# How do I add a binding potential to two particles without breaking Lorentz invariance?

I would like to describe a hydrogen atom in a beam with a kinetic energy of 800 MeV as a quantum system of two particles, without fields. My first attempt was

$$H=\sqrt{\mathbf p_1^2+m_1^2}+\sqrt{\mathbf p_2^2+m_2^2}+U,$$

but with the boost generators of the free particles the Poincaré algebra no longer closes. The Bakamjian–Thomas construction is supposed to repair this by putting the interaction into the mass operator. Why does that work, in particular for the commutator of two boosts? How does a Schrödinger equation come out of it when the masses are unequal? And what does it give for the levels of the moving atom?

---

## Answer

The generators of two free particles can be written in terms of a total momentum $\mathbf P$, a position $\mathbf X$, an internal spin $\mathbf j$ and a mass operator. The proof that they obey the Poincaré algebra uses two properties of the mass operator: it is positive, and it commutes with $\mathbf P$, $\mathbf X$ and $\mathbf j$. Any other operator with these properties can take its place, including one with bound states.

### 1. Conventions and premises

I set $\hbar$ and the speed of light equal to 1. Cartesian indices $a,b,c$ are summed when repeated, $\nu=1,2$ labels the particles, and $\{A,B\}=AB+BA$. All generators are taken at time zero.

**Premise 1.** The Hilbert space is that of two distinguishable particles with masses $m_\nu>0$ and spin operators $\mathbf s_\nu$. Without interaction, each carries Wigner's irreducible positive-energy representation of the Poincaré group.

**Premise 2.** Relativistic invariance means that the energy $H$, momentum $\mathbf P$, angular momentum $\mathbf J$ and boost generator $\mathbf K$ generate a unitary representation of that group, with the algebra

$$[P_a,P_b]=[P_a,H]=[J_a,H]=0, \tag{1}$$

$$[J_a,Y_b]=i\epsilon_{abc}Y_c\quad\text{for }\mathbf Y=\mathbf J,\ \mathbf P,\ \mathbf K, \tag{2}$$

$$[K_a,P_b]=-i\delta_{ab}H,\qquad [K_a,H]=-iP_a, \tag{3}$$

$$[K_a,K_b]=-i\epsilon_{abc}J_c. \tag{4}$$

**Premise 3.** The interaction leaves $\mathbf P$ and $\mathbf J$ as they are for free particles. This choice defines the instant form of dynamics.

Equation (3) shows what went wrong in your attempt. It gives $H=i[K_x,P_x]$, so if both $\mathbf P$ and $\mathbf K$ keep their free form, so does $H$. Under Premise 3 an interaction in $H$ has to be accompanied by an interaction in $\mathbf K$, and the latter has to drop out of (4), whose right-hand side is free.

### 2. The free pair in collective variables

Begin with spinless particles and wave functions of $\mathbf p_1,\mathbf p_2$, normalised with $d^3p_1\,d^3p_2$. With $E_\nu=\sqrt{\mathbf p_\nu^2+m_\nu^2}$ and $\mathbf x_\nu=i\nabla_{\mathbf p_\nu}$, the free boost generator is $\mathbf K_0=-\tfrac12\sum_\nu\{\mathbf x_\nu,E_\nu\}$. Its component along a unit vector $\mathbf u$ is

$$\mathbf u\cdot\mathbf K_0=-i\left(D+\tfrac12\operatorname{div}D\right),\qquad D=\sum_\nu E_\nu\,\mathbf u\cdot\nabla_{\mathbf p_\nu}. \tag{5}$$

Here $D$ is the vector field of an infinitesimal boost in momentum space, $D\mathbf p_\nu=E_\nu\mathbf u$ and $DE_\nu=\mathbf u\cdot\mathbf p_\nu$, and $\operatorname{div}D$ is its divergence.

Define

$$\mathbf P=\mathbf p_1+\mathbf p_2,\quad H_0=E_1+E_2,\quad M_0=\sqrt{H_0^2-\mathbf P^2},\quad w_0=\frac1{H_0+M_0}.$$

The rotationless boost to the rest frame of the pair gives particle 1 the energy and momentum

$$\omega_1=\frac{E_1H_0-\mathbf p_1\cdot\mathbf P}{M_0},\qquad \mathbf k=\mathbf p_1-g\,\mathbf P,\qquad g=w_0(E_1+\omega_1). \tag{6}$$

Particle 2 has momentum $-\mathbf k$ in that frame, so

$$M_0=\sqrt{m_1^2+\mathbf k^2}+\sqrt{m_2^2+\mathbf k^2},\qquad H_0=\sqrt{\mathbf P^2+M_0^2}. \tag{7}$$

To express $D$ in the variables $(\mathbf P,\mathbf k)$, we need its action on them. Summing over the particles gives $D\mathbf P=H_0\mathbf u$ and $DH_0=\mathbf u\cdot\mathbf P$. The Lorentz scalars $M_0$ and $\omega_1$ do not change. Hence

$$Dg=w_0\,(\mathbf u\cdot\mathbf p_1-g\,\mathbf u\cdot\mathbf P)=w_0\,\mathbf u\cdot\mathbf k,$$

$$D\mathbf k=(E_1-gH_0)\,\mathbf u-w_0(\mathbf u\cdot\mathbf k)\,\mathbf P.$$

From (6) and $w_0\mathbf P^2=H_0-M_0$ one finds $\mathbf k\cdot\mathbf P=E_1M_0-\omega_1H_0$, and therefore $E_1-gH_0=w_0\,\mathbf k\cdot\mathbf P$. The two terms combine into

$$D\mathbf k=w_0\,(\mathbf P\times\mathbf u)\times\mathbf k. \tag{8}$$

A boost thus rotates $\mathbf k$ without changing its length. This is the Wigner rotation.

Now change variables to $(\mathbf P,\mathbf k)$ and multiply the wave functions by the square root of the Jacobian, which makes the change unitary. The operator (5) generates the norm-preserving transport of wave functions along $D$, so it has the same form in the new variables, with

$$D=H_0\,\mathbf u\cdot\nabla_{\mathbf P}+w_0\,(\mathbf P\times\mathbf u)\cdot(\mathbf k\times\nabla_{\mathbf k}).$$

Introduce

$$\mathbf X=i\nabla_{\mathbf P}\ \text{ at fixed }\mathbf k,\qquad \mathbf r=i\nabla_{\mathbf k}\ \text{ at fixed }\mathbf P,\qquad \mathbf l=\mathbf r\times\mathbf k.$$

The operator $\mathbf X$ is the Newton–Wigner position of the free pair. The first term of $D$, with its divergence, contributes $-\tfrac12\{\mathbf u\cdot\mathbf X,H_0\}$ to (5). The second has no divergence, because $w_0$ depends on $\mathbf k$ through $|\mathbf k|$. It contributes $w_0(\mathbf P\times\mathbf u)\cdot\mathbf l=-w_0\,\mathbf u\cdot(\mathbf P\times\mathbf l)$.

To include the spins, let $\mathcal B(p)$ be the rotationless boost from rest to the four-momentum $p$, and let $k_\nu$ be the four-momenta in the rest frame of the pair. Define the spin states of particle $\nu$ by carrying them from rest with $\mathcal B(P)\mathcal B(k_\nu)$ instead of $\mathcal B(p_\nu)$. Both transformations lead to the same momentum, so they differ by a rotation, and the change of basis is unitary. For a Lorentz transformation $\Lambda$, the product $R=\mathcal B(\Lambda P)^{-1}\Lambda\,\mathcal B(P)$ is a rotation, and

$$\Lambda\,\mathcal B(P)\,\mathcal B(k_\nu)=\mathcal B(\Lambda P)\,\mathcal B(Rk_\nu)\,R.$$

So $\mathbf k$ and both spins are turned by the same $R$. In the generators, $\mathbf l$ is therefore replaced by

$$\mathbf j=\mathbf l+\mathbf s_1+\mathbf s_2.$$

If $\Lambda$ is itself a rotation, then $R=\Lambda$, and $\mathbf P$, $\mathbf k$ and the spins turn together. The free generators are thus

$$\mathbf J=\mathbf X\times\mathbf P+\mathbf j,\qquad \mathbf K_0=-\tfrac12\{\mathbf X,H_0\}-\frac{\mathbf P\times\mathbf j}{H_0+M_0}. \tag{9}$$

The Hilbert space has become a product of an external space, on which $\mathbf X$ and $\mathbf P$ act, and an internal space, on which $\mathbf k$, $\mathbf r$ and the spins act. The collective operators satisfy

$$[X_a,P_b]=i\delta_{ab},\qquad [j_a,j_b]=i\epsilon_{abc}j_c, \tag{10}$$

and all other commutators among $\mathbf X$, $\mathbf P$, $\mathbf j$ and $M_0$ vanish.

### 3. The construction

**Premise 4.** The interacting mass operator $M=M_0+V$ is self-adjoint, has a positive lower bound, and satisfies

$$[V,\mathbf P]=[V,\mathbf X]=[V,\mathbf j]=0. \tag{11}$$

Commuting with $\mathbf P$, the operator $V$ conserves the total momentum. Commuting with $\mathbf X=i\nabla_{\mathbf P}$, it does not depend on that momentum. Commuting with $\mathbf j$, it is invariant under internal rotations. In short, $V$ is a rotational scalar on the internal space.

Keep the free $\mathbf X$, $\mathbf P$ and $\mathbf j$, and define

$$\boxed{\;H=\sqrt{\mathbf P^2+M^2},\qquad \mathbf J=\mathbf X\times\mathbf P+\mathbf j,\qquad \mathbf K=-\tfrac12\{\mathbf X,H\}-\frac{\mathbf P\times\mathbf j}{H+M}\;} \tag{12}$$

The claim is that these operators and $\mathbf P$ obey (1)–(4).

### 4. Proof of the algebra

Since $M$ commutes with $\mathbf X$, $\mathbf P$ and $\mathbf j$, the spectral theorem lets us treat it as a positive number in every commutator. The commutators are evaluated on wave functions that are smooth and of compact support in $\mathbf P$. For a function $f$ of $\mathbf P$, $M$ and $\mathbf j$, with $\partial_a=\partial/\partial P_a$,

$$[X_a,f]=i\,\partial_af,\qquad\text{in particular}\qquad [X_a,H]=\frac{iP_a}{H}. \tag{13}$$

Write $w=1/(H+M)$, $\mathbf L=\mathbf X\times\mathbf P$ and $\mathbf K=-(\mathbf A+\mathbf C)$, where

$$A_a=\tfrac12\{X_a,H\}=HX_a+\frac{iP_a}{2H}=H^{1/2}X_aH^{1/2},\qquad \mathbf C=w\,\mathbf P\times\mathbf j.$$

The three forms of $A_a$ agree by (13), which also gives

$$[A_a,f]=iH\,\partial_af. \tag{14}$$

**Translations and rotations.** The components of $\mathbf P$ commute with each other and with $M$, hence with $H$. The operators $\mathbf L$ and $\mathbf j$ are commuting angular momenta, so their sum $\mathbf J$ is an angular momentum. Under it, $\mathbf X$, $\mathbf P$ and $\mathbf j$ are vectors and $M$ is a scalar. Then $H$ and $w$ are scalars, and $\mathbf A$ and $\mathbf C$ are vectors. This proves (1) and (2).

**A boost with a translation.** The spin term $\mathbf C$ commutes with $\mathbf P$ and $H$. By (14),

$$[K_a,P_b]=-iH\,\partial_aP_b=-i\delta_{ab}H,\qquad [K_a,H]=-iH\,\partial_aH=-iP_a.$$

This proves (3). The last step shows the purpose of $[V,\mathbf X]=0$: a mass given by a function $M(\mathbf P)$ would produce $-i(P_a+M\,\partial_aM)$ instead.

**Two boosts.** The commutator has three parts,

$$[K_a,K_b]=[A_a,A_b]+\big([A_a,C_b]-[A_b,C_a]\big)+[C_a,C_b].$$

For the first, use $HX_b=X_bH-iP_b/H$ and the fact that $\mathbf L$ commutes with $H$:

$$\begin{aligned}[A_a,A_b]&=H^{1/2}(X_aHX_b-X_bHX_a)H^{1/2}\\&=-iH^{1/2}(X_aP_b-X_bP_a)H^{-1/2}=-i\epsilon_{abc}L_c.\end{aligned} \tag{15}$$

By (14), the second part is a curl in momentum space:

$$[A_a,C_b]-[A_b,C_a]=i\epsilon_{abc}\,H\,(\nabla_{\mathbf P}\times\mathbf C)_c.$$

We have $\nabla_{\mathbf P}w=-w^2\mathbf P/H$ and $\nabla_{\mathbf P}\times(\mathbf P\times\mathbf j)=-2\mathbf j$. Therefore

$$\begin{aligned}H\,\nabla_{\mathbf P}\times\mathbf C&=-w^2\,\mathbf P\times(\mathbf P\times\mathbf j)-2wH\,\mathbf j\\&=-w^2\,\mathbf P\,(\mathbf P\cdot\mathbf j)+w\,(w\mathbf P^2-2H)\,\mathbf j.\end{aligned}$$

Since $w\mathbf P^2=H-M$, the coefficient of $\mathbf j$ is $w(-H-M)=-1$, and

$$[A_a,C_b]-[A_b,C_a]=-i\epsilon_{abc}\left[j_c+w^2P_c\,(\mathbf P\cdot\mathbf j)\right]. \tag{16}$$

For the third part, write $C_a=w\,(\mathbf e_a\times\mathbf P)\cdot\mathbf j$ with Cartesian unit vectors $\mathbf e_a$. For vectors $\mathbf y,\mathbf z$ whose components commute with each other and with $\mathbf j$, equation (10) gives $[\mathbf y\cdot\mathbf j,\mathbf z\cdot\mathbf j]=i(\mathbf y\times\mathbf z)\cdot\mathbf j$. Together with $(\mathbf e_a\times\mathbf P)\times(\mathbf e_b\times\mathbf P)=\epsilon_{abc}P_c\,\mathbf P$, this yields

$$[C_a,C_b]=i\epsilon_{abc}\,w^2P_c\,(\mathbf P\cdot\mathbf j). \tag{17}$$

The interaction enters (16) and (17) through $w$, and those terms cancel in the sum:

$$[K_a,K_b]=-i\epsilon_{abc}(L_c+j_c)=-i\epsilon_{abc}J_c.$$

This proves (4). At each value of $M$ and of $\mathbf j^2$, the operators (12) are the generators of Wigner's representation with that mass and spin. They therefore exponentiate to a unitary representation of the group, as Premise 2 requires.

### 5. A bound state in motion

Let $\phi_n$ be an internal state with $M\phi_n=\mathcal M_n\phi_n$. On a product $\chi(\mathbf P)\,\phi_n$, the Hamiltonian acts as multiplication by

$$\mathcal E_n(\mathbf P)=\sqrt{\mathbf P^2+\mathcal M_n^2}, \tag{18}$$

and the velocity $i[H,\mathbf X]=\mathbf P/H$ becomes $\mathbf P/\mathcal E_n$. One internal eigenvalue problem thus gives the energy at every momentum.

For a finite boost $G=e^{-i\eta\,\mathbf u\cdot\mathbf K}$ of rapidity $\eta$, put $H(\eta)=G^\dagger HG$ and $P_u(\eta)=G^\dagger\,\mathbf u\cdot\mathbf P\,G$. Equation (3) gives $dH/d\eta=P_u$ and $dP_u/d\eta=H$, with the solution

$$H(\eta)=H\cosh\eta+P_u\sinh\eta,\qquad P_u(\eta)=P_u\cosh\eta+H\sinh\eta.$$

The mass commutes with $\mathbf K$ and is unchanged. A state at rest acquires the energy $\mathcal M_n\cosh\eta$ and the momentum $\mathcal M_n\sinh\eta$, so the binding energy contained in $\mathcal M_n$ contributes to its inertia.

### 6. Reduction to a Schrödinger equation

For equal masses $m$, equation (7) gives $M_0^2=4(\mathbf k^2+m^2)$. Take an internal rotational scalar $U$ and add it to the square of the mass, with the normalisation

$$M^2=4(\mathbf k^2+m^2)+4mU=4m^2+4m\left(\frac{\mathbf k^2}{m}+U\right). \tag{19}$$

The bracket is a Schrödinger Hamiltonian with reduced mass $m/2$.

For unequal masses, $M_0^2$ is not linear in $\mathbf k^2$. But (19) amounts to the replacement $\mathbf k^2\to\mathbf k^2+mU$, and this can be made directly in (7). With the reduced mass $\mu=m_1m_2/(m_1+m_2)$, define

$$h=\frac{\mathbf k^2}{2\mu}+U,\qquad M=\sqrt{m_1^2+2\mu h}+\sqrt{m_2^2+2\mu h}. \tag{20}$$

We require $h$ to be self-adjoint, with its spectrum bounded below by a number greater than $-\min(m_1^2,m_2^2)/(2\mu)$. Then both roots are positive. As a function of $h$, the operator $M$ commutes with $\mathbf P$, $\mathbf X$ and $\mathbf j$, so $V=M-M_0$ satisfies Premise 4. For $U=0$ we recover (7), and for $m_1=m_2$ we recover (19).

The right-hand side of (20) is a strictly increasing function of $h$, so $M$ and $h$ have the same eigenvectors. In the representation where $\mathbf r$ is diagonal, $\mathbf k=-i\nabla_{\mathbf r}$, and the mass eigenvalue problem reads

$$\left(-\frac{\nabla_{\mathbf r}^2}{2\mu}+U\right)\phi_n=W_n\phi_n,\qquad \mathcal M_n=\sum_\nu\sqrt{m_\nu^2+2\mu W_n}. \tag{21}$$

No expansion in velocities was made to reach (21). Expanding the roots for $2\mu|W_n|\ll m_\nu^2$ gives

$$\mathcal M_n=m_1+m_2+W_n-\frac{\mu^2W_n^2}{2}\left(\frac1{m_1^3}+\frac1{m_2^3}\right)+O(W_n^3), \tag{22}$$

which identifies $U$ as the potential of the nonrelativistic limit.

A central potential, a spin–orbit term $\xi(|\mathbf r|)\,\mathbf l\cdot(\mathbf s_1+\mathbf s_2)$ and a spin–spin term proportional to $\mathbf s_1\cdot\mathbf s_2$ all commute with $\mathbf j$. Each is admissible as long as $h$ meets the stated condition. The Poincaré algebra therefore leaves their strengths open, and $U$ is a separate input.

### 7. Hydrogen in the beam

Take $m_1=m_e$ and $m_2=m_p$, and assume as a model the spin-independent potential $U=-\alpha/|\mathbf r|$, where $\alpha$ is the fine-structure constant. All numbers below belong to this model.

The Coulomb Schrödinger equation has the levels $W_n=-\mu\alpha^2/(2n^2)$ for $n=1,2,\dots$ and a continuum starting at zero. The condition on $h$ holds because $\mu\alpha<m_e$. With $q_n=\mu\alpha/n$, equation (21) gives $\mathcal M_n=m_e+m_p-b_n$, where the binding energy is

$$b_n=\sum_\nu\frac{q_n^2}{m_\nu+\sqrt{m_\nu^2-q_n^2}}. \tag{23}$$

For the ground state, $b_1$ = 13.59847 eV, against $|W_1|$ = 13.59829 eV. The quadratic term of (22) accounts for the difference of 1.81 × 10⁻⁴ eV. The first excitation raises the mass by $\Delta=\mathcal M_2-\mathcal M_1=b_1-b_2$ = 10.199 eV.

A ground-state atom has $\mathcal M_1$ = 938.78 MeV. At the kinetic energy $T$ = 800 MeV, its energy and momentum are $\mathcal E_1=\mathcal M_1+T$ and $P=\sqrt{T(T+2\mathcal M_1)}$ = 1463.6 MeV. Its Lorentz factor is $\gamma=\mathcal E_1/\mathcal M_1$ = 1.852, and its speed is $v=P/\mathcal E_1$ = 0.8417.

**Level spacing at fixed momentum.** By (18), $\mathcal E_2^2-\mathcal E_1^2=\mathcal M_2^2-\mathcal M_1^2$, so

$$\mathcal E_2-\mathcal E_1=\Delta\,\frac{\mathcal M_1+\mathcal M_2}{\mathcal E_1+\mathcal E_2}. \tag{24}$$

The fraction lies between $\mathcal M_1/\mathcal E_1$ and $\mathcal M_2/\mathcal E_2$, the inverse Lorentz factors of the two states. The beat frequency of a superposition of the two levels is thus reduced by time dilation. Replacing $\mathcal M_2$ by $m_e+m_p$ in (24), and hence $\Delta$ by $b_1$, gives the distance to the continuum at the same momentum.

**Resonance with a laser.** Let a photon of energy $\Omega$ meet the atom head-on, and assume that its absorption conserves total energy and momentum. The final state has mass $\mathcal M_2$ if $(\mathcal E_1+\Omega)^2-(P-\Omega)^2=\mathcal M_2^2$, that is, if

$$\Omega=\frac{\Delta\,(\mathcal M_1+\mathcal M_2)}{2(\mathcal E_1+P)}. \tag{25}$$

Evaluating (24) and (25) at zero momentum and at the beam momentum gives:

| Quantity | Atom at rest | Atom in the beam |
|---|---|---|
| Ground state to continuum, fixed $P$ (eV) | 13.598 | 7.3419 |
| $n=1$ to $n=2$, fixed $P$ (eV) | 10.199 | 5.5065 |
| Resonant photon energy $\Omega$ (eV) | 10.199 | 2.9898 |
| Resonant wavelength $2\pi/\Omega$ (nm) | 121.57 | 414.69 |

The level spacing in the beam agrees with $\Delta/\gamma$ = 5.5065 eV. By (25), the two resonant wavelengths differ by the factor $(\mathcal E_1+P)/\mathcal M_1=\gamma(1+v)$ = 3.411, which is the relativistic Doppler factor. Both the time dilation and the Doppler shift follow from $H=\sqrt{\mathbf P^2+M^2}$, with the spectrum of $M$ supplied by the Schrödinger equation (21).

The resonant photon energy $\Omega$ drops below its rest value of 10.199 eV long before the level spacing does, because the Doppler shift is of first order in $v$ and time dilation only of second order. The figure shows $\Omega$ from (25), the spacing (24) and the distance to the continuum against the kinetic energy $T$ of the ground-state atom, with the masses $\mathcal M_n$ held fixed and the beam at 800 MeV marked. For $T\gg\mathcal M_1$ all three fall as $1/\gamma$, and $\Omega$ approaches half the level spacing.

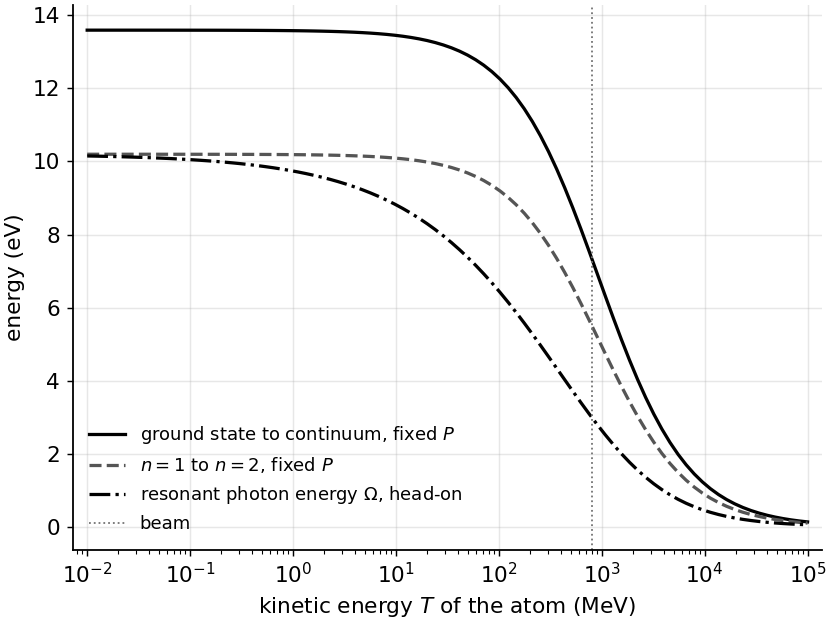

